## Shifting a weakly modulated electron gas

**Lecturer:** Here is the problem. Jellium with $r_s$ = 3 has the mean density $n=3/[4\pi(r_sa_0)^3]$, where $a_0$ = 0.0529 nm is the Bohr radius. A static potential modulates the ground-state density to

$$n_0(\mathbf r)=n\,(1+2g\cos\mathbf q\cdot\mathbf r),$$

with $g$ = 0.02 and $q$ = 6 nm$^{-1}$. Work in linear response and to first order in $g$, with time dependence $e^{-i\omega t}$ and $\hbar\omega$ = 5 eV. For the exchange-correlation (xc) kernel of the uniform gas assume the model

$$f_h(p,\omega)=f_\infty+\frac{f_0-f_\infty}{1-i\omega\tau},$$

independent of the wave number $p$ and of the density. The assumed parameters are $f_0$ = −30 meV nm³, $f_\infty$ = −10 meV nm³ and $\hbar/\tau$ = 10 eV, so the numerical results belong to this model.

- **(a)** The electrons oscillate rigidly along $\mathbf q$ with amplitude $u_0$ = 0.002 nm. Compare the xc potential that translational invariance demands with the one a short-ranged kernel gives.
- **(b)** Find $f_{xc}(\mathbf k+\mathbf q,\mathbf k,\omega)$ for $k\to0$. Evaluate it for $\mathbf k$ along $\mathbf q$ at $k$ = 0.6, 0.06 and 0.006 nm$^{-1}$.
- **(c)** Recover the result from a force law that is local in the current.

**Student:** Why does the kernel have two wave vectors?

**Lecturer:** It is defined by $\delta v_{xc}(\mathbf r)=\int f_{xc}(\mathbf r,\mathbf r',\omega)\,\delta n(\mathbf r')\,d^3r'$, with $v_{xc}$ a potential energy. Expanding both changes in waves $e^{i\mathbf p\cdot\mathbf r}$ gives

$$\delta v_{xc}(\mathbf p)=\sum_{\mathbf p'}f_{xc}(\mathbf p,\mathbf p',\omega)\,\delta n(\mathbf p').$$

Each power of $g$ transfers $\pm\mathbf q$. To first order the diagonal elements are therefore $f_h$, and the elements linking $\mathbf p$ to $\mathbf p\pm\mathbf q$ are proportional to $g$.

### (a) The rigid shift

**Student:** The modulation breaks translational symmetry. How can that symmetry demand anything?

**Lecturer:** The interaction between the electrons keeps it. Take a finite sample in its ground state in the external potential $v_0(\mathbf r)$, background included. Let a displacement $\mathbf u(t)$ start from zero and from rest, and apply $v_0(\mathbf r-\mathbf u)-m\ddot{\mathbf u}\cdot\mathbf r$, where $m$ is the electron mass. In the moving frame the second term cancels the inertial force, so the density is $n_0(\mathbf r-\mathbf u)$.

The Kohn–Sham system produces this density with its own shifted potential and the same term $-m\ddot{\mathbf u}\cdot\mathbf r$. The Hartree potential shifts rigidly too. Subtracting the external and Hartree potentials leaves $v_{xc}(\mathbf r,t)=v_{xc0}(\mathbf r-\mathbf u)$, where $v_{xc0}$ is the ground-state xc potential and a free additive function of time is set to zero. Linearising gives $\delta n=-\mathbf u\cdot\nabla n_0$ and $\delta v_{xc}=-\mathbf u\cdot\nabla v_{xc0}$. Hence, at every $\omega$,

$$\int f_{xc}(\mathbf r,\mathbf r',\omega)\,\nabla' n_0(\mathbf r')\,d^3r'=\nabla v_{xc0}(\mathbf r).\tag{1}$$

**Student:** Then I can refute it. The modulation is static, so $v_{xc0}=\text{const}+2gn\,f_h(q,0)\cos\mathbf q\cdot\mathbf r$. The shift demands

$$\delta v_{xc}(\mathbf q)=-ign\,(\mathbf q\cdot\mathbf u)\,f_h(q,0).\tag{2}$$

But $\delta n(\mathbf q)=-ign\,\mathbf q\cdot\mathbf u$ is already of first order. I may multiply it by the uniform kernel, and I get $f_h(q,\omega)$ in place of $f_h(q,0)$.

**Lecturer:** Put numbers on the disagreement, with $\Delta f=f_h(q,\omega)-f_h(q,0)$.

**Student:** Since $\omega\tau$ = 0.500,

$$\Delta f=(f_\infty-f_0)\,\frac{\omega^2\tau^2-i\omega\tau}{1+\omega^2\tau^2},$$

which is (4 − 8 $i$) meV nm³. The mean density is $n$ = 59.7 nm$^{-3}$, so $gnqu_0$ = 0.0143 nm$^{-3}$. Equation (2) demands 0.430 $i$ meV, whereas I obtain (−0.115 + 0.372 $i$) meV. The missing amount is $ignqu_0\,\Delta f$ = (0.115 + 0.0573 $i$) meV.

**Lecturer:** Your calculation is that of a short-ranged kernel. Equation (1) integrates over the whole sample, and at its surface $\nabla n_0$ is of order zero in $g$. You dropped the product of that gradient with the first-order kernel, which assumes that the kernel cannot reach from the surface to the interior.

### (b) The long-wavelength element

**Student:** Infinite jellium has no surface.

**Lecturer:** There we give the displacement a slow envelope, $\mathbf u(\mathbf r)=u_0\hat{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}$ with $\hat{\mathbf k}=\mathbf k/k$. It is longitudinal because the accelerating force $-m\omega^2\mathbf u$ must come from a scalar potential. Our premise for the infinite system is that, as $k\to0$ at fixed $\mathbf q$ and $\omega$, the amplitude $\delta v_{xc}(\mathbf k+\mathbf q)$ tends to the rigid-shift value (2). We expand in $g$ before taking this limit, and allow any $f_h$ that is continuous in wave number.

The continuity equation, $\delta n=-\nabla\cdot(n_0\mathbf u)$, gives

$$\delta n(\mathbf k)=-inku_0,\qquad \delta n(\mathbf k\pm\mathbf q)=-ignu_0\,(k\pm\hat{\mathbf k}\cdot\mathbf q).$$

Two terms contribute at first order:

$$\delta v_{xc}(\mathbf k+\mathbf q)=f_{xc}(\mathbf k+\mathbf q,\mathbf k,\omega)\,\delta n(\mathbf k)+f_h(|\mathbf k+\mathbf q|,\omega)\,\delta n(\mathbf k+\mathbf q).$$

**Student:** The second is my old term, and the first vanishes because $\delta n(\mathbf k)\propto k$.

**Lecturer:** It vanishes if the element stays bounded. Equate the limit to (2) and divide by $-inu_0$:

$$\lim_{k\to0}k\,f_{xc}(\mathbf k+\mathbf q,\mathbf k,\omega)+g\,(\hat{\mathbf k}\cdot\mathbf q)\,f_h(q,\omega)=g\,(\hat{\mathbf k}\cdot\mathbf q)\,f_h(q,0).$$

The leading behaviour is therefore

$$\boxed{f_{xc}(\mathbf k+\mathbf q,\mathbf k,\omega)\simeq-g\,\frac{\mathbf k\cdot\mathbf q}{k^2}\,\bigl[f_h(q,\omega)-f_h(q,0)\bigr]}\tag{3}$$

For $\mathbf k$ along $\mathbf q$ this is $-g(q/k)\Delta f$, with the following values.

| $k$ (nm$^{-1}$) | Real part (meV nm³) | Imaginary part (meV nm³) | Modulus (meV nm³) |
|---|---|---|---|
| 0.6 | −0.800 | 1.60 | 1.79 |
| 0.06 | −8 | 16 | 17.9 |
| 0.006 | −80 | 160 | 179 |

**Student:** In the last row a first-order element exceeds the diagonal one, $|f_h|$ = 27.2 meV nm³. Doesn't the potential blow up?

**Lecturer:** The two moduli cross at $k=gq|\Delta f|/|f_h|$ = 0.0395 nm$^{-1}$. But the element multiplies $-inku_0$, so $k$ cancels. In each row the product is (0.115 + 0.0573 $i$) meV, the amount you were missing.

**Student:** I would still try gradient corrections to a local kernel.

**Lecturer:** A local kernel is proportional to $\delta(\mathbf r-\mathbf r')$, and gradient corrections add derivatives of it. At any finite order the element is a polynomial in the components of $\mathbf k$, so it is bounded as $k\to0$.

Giving the kernel a finite range fails as well. The element is the average over $\mathbf r$ of

$$e^{-i(\mathbf k+\mathbf q)\cdot\mathbf r}\int f^{(1)}(\mathbf r,\mathbf r',\omega)\,e^{i\mathbf k\cdot\mathbf r'}\,d^3r',$$

where $f^{(1)}$ is the first-order kernel. If $\int|f^{(1)}|\,d^3r'\le M$ for all $\mathbf r$, its modulus cannot exceed $M$. Equation (3) exceeds every bound when $\Delta f\ne0$ and $\mathbf k\cdot\mathbf q\ne0$. At any frequency with $\Delta f\neq0$, then, no local or gradient expansion in the density exists. This is called ultranonlocality. At $\omega=0$ the bracket in (3) vanishes and the pole is absent.

### (c) A local law for the current

**Student:** Yet you claim that a local law can produce this pole.

**Lecturer:** Take $\mathbf k$, $\mathbf q$ and the motion along $x$. The current density $j=-i\omega n_0u$ fixes the displacement point by point. Write the xc force per electron as a static part plus the gradient of a stress, with a prime for $\partial_x$:

$$-\delta v_{xc}'=-f_0\,\delta n'+\frac{\Delta f}{n_0}\,\bigl(n_0^2\,u'\bigr)'.\tag{4}$$

In the uniform gas $\delta n=-nu'$, so (4) returns $\delta v_{xc}=(f_0+\Delta f)\,\delta n=f_h\,\delta n$. A rigid shift has $u'=0$, which leaves $\delta v_{xc}=f_0\,\delta n$ and satisfies (2).

**Student:** I see no $1/k$ in (4).

**Lecturer:** It enters when you eliminate $u$ in favour of the density. For $\delta n=Ne^{ikx}$, continuity gives $u=iNe^{ikx}/(kn_0)$, and differentiation yields

$$\frac{1}{n_0}\bigl(n_0^2\,u'\bigr)'=-\frac{iN}{k}\left(k^2+\frac{n_0''}{n_0}\right)e^{ikx}.$$

To first order, $n_0''/n_0=-gq^2(e^{iqx}+e^{-iqx})$. The component of (4) at $k+q$ reads $-i(k+q)\,\delta v_{xc}(k+q)=iNgq^2\Delta f/k$, so

$$f_{xc}(k+q,k,\omega)=-g\,\Delta f\,\frac{q^2}{k\,(k+q)}.$$

**Student:** That is (3) times $q/(k+q)$. The factor is 0.909, 0.990 and 0.999 for the three rows, and it tends to 1 as $k\to0$.

**Lecturer:** So the law (4), local in the current, has the ultranonlocal scalar kernel (3). Its $1/k$ comes from integrating the continuity equation to obtain the current from the density.

Compare the modulus of the element from the current law (4) with the long-wavelength form (3), plotted against $k$ for $\mathbf k$ along $\mathbf q$ at $g$ = 0.02, $q$ = 6 nm$^{-1}$ and $\hbar\omega$ = 5 eV. The two curves merge into the same $1/k$ line for $k\ll q$ and separate, by the factor $q/(k+q)$, only as $k$ approaches $q$. Although of first order in $g$, both rise above the diagonal element $|f_h|$ for $k$ below about 0.04 nm$^{-1}$.

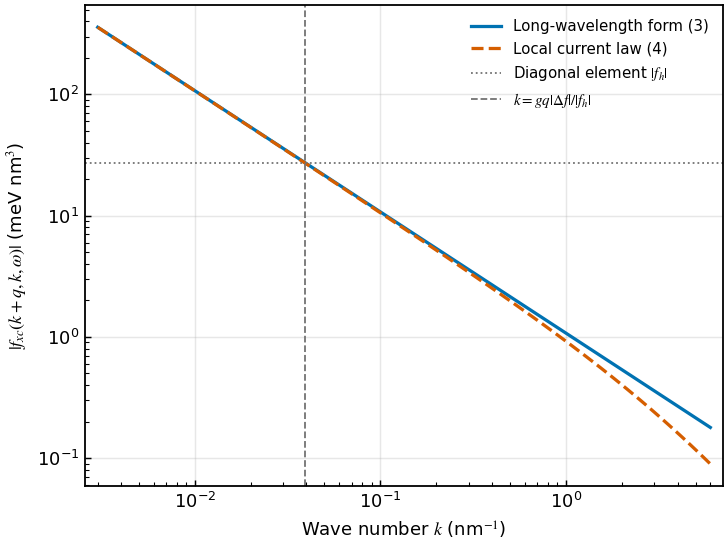

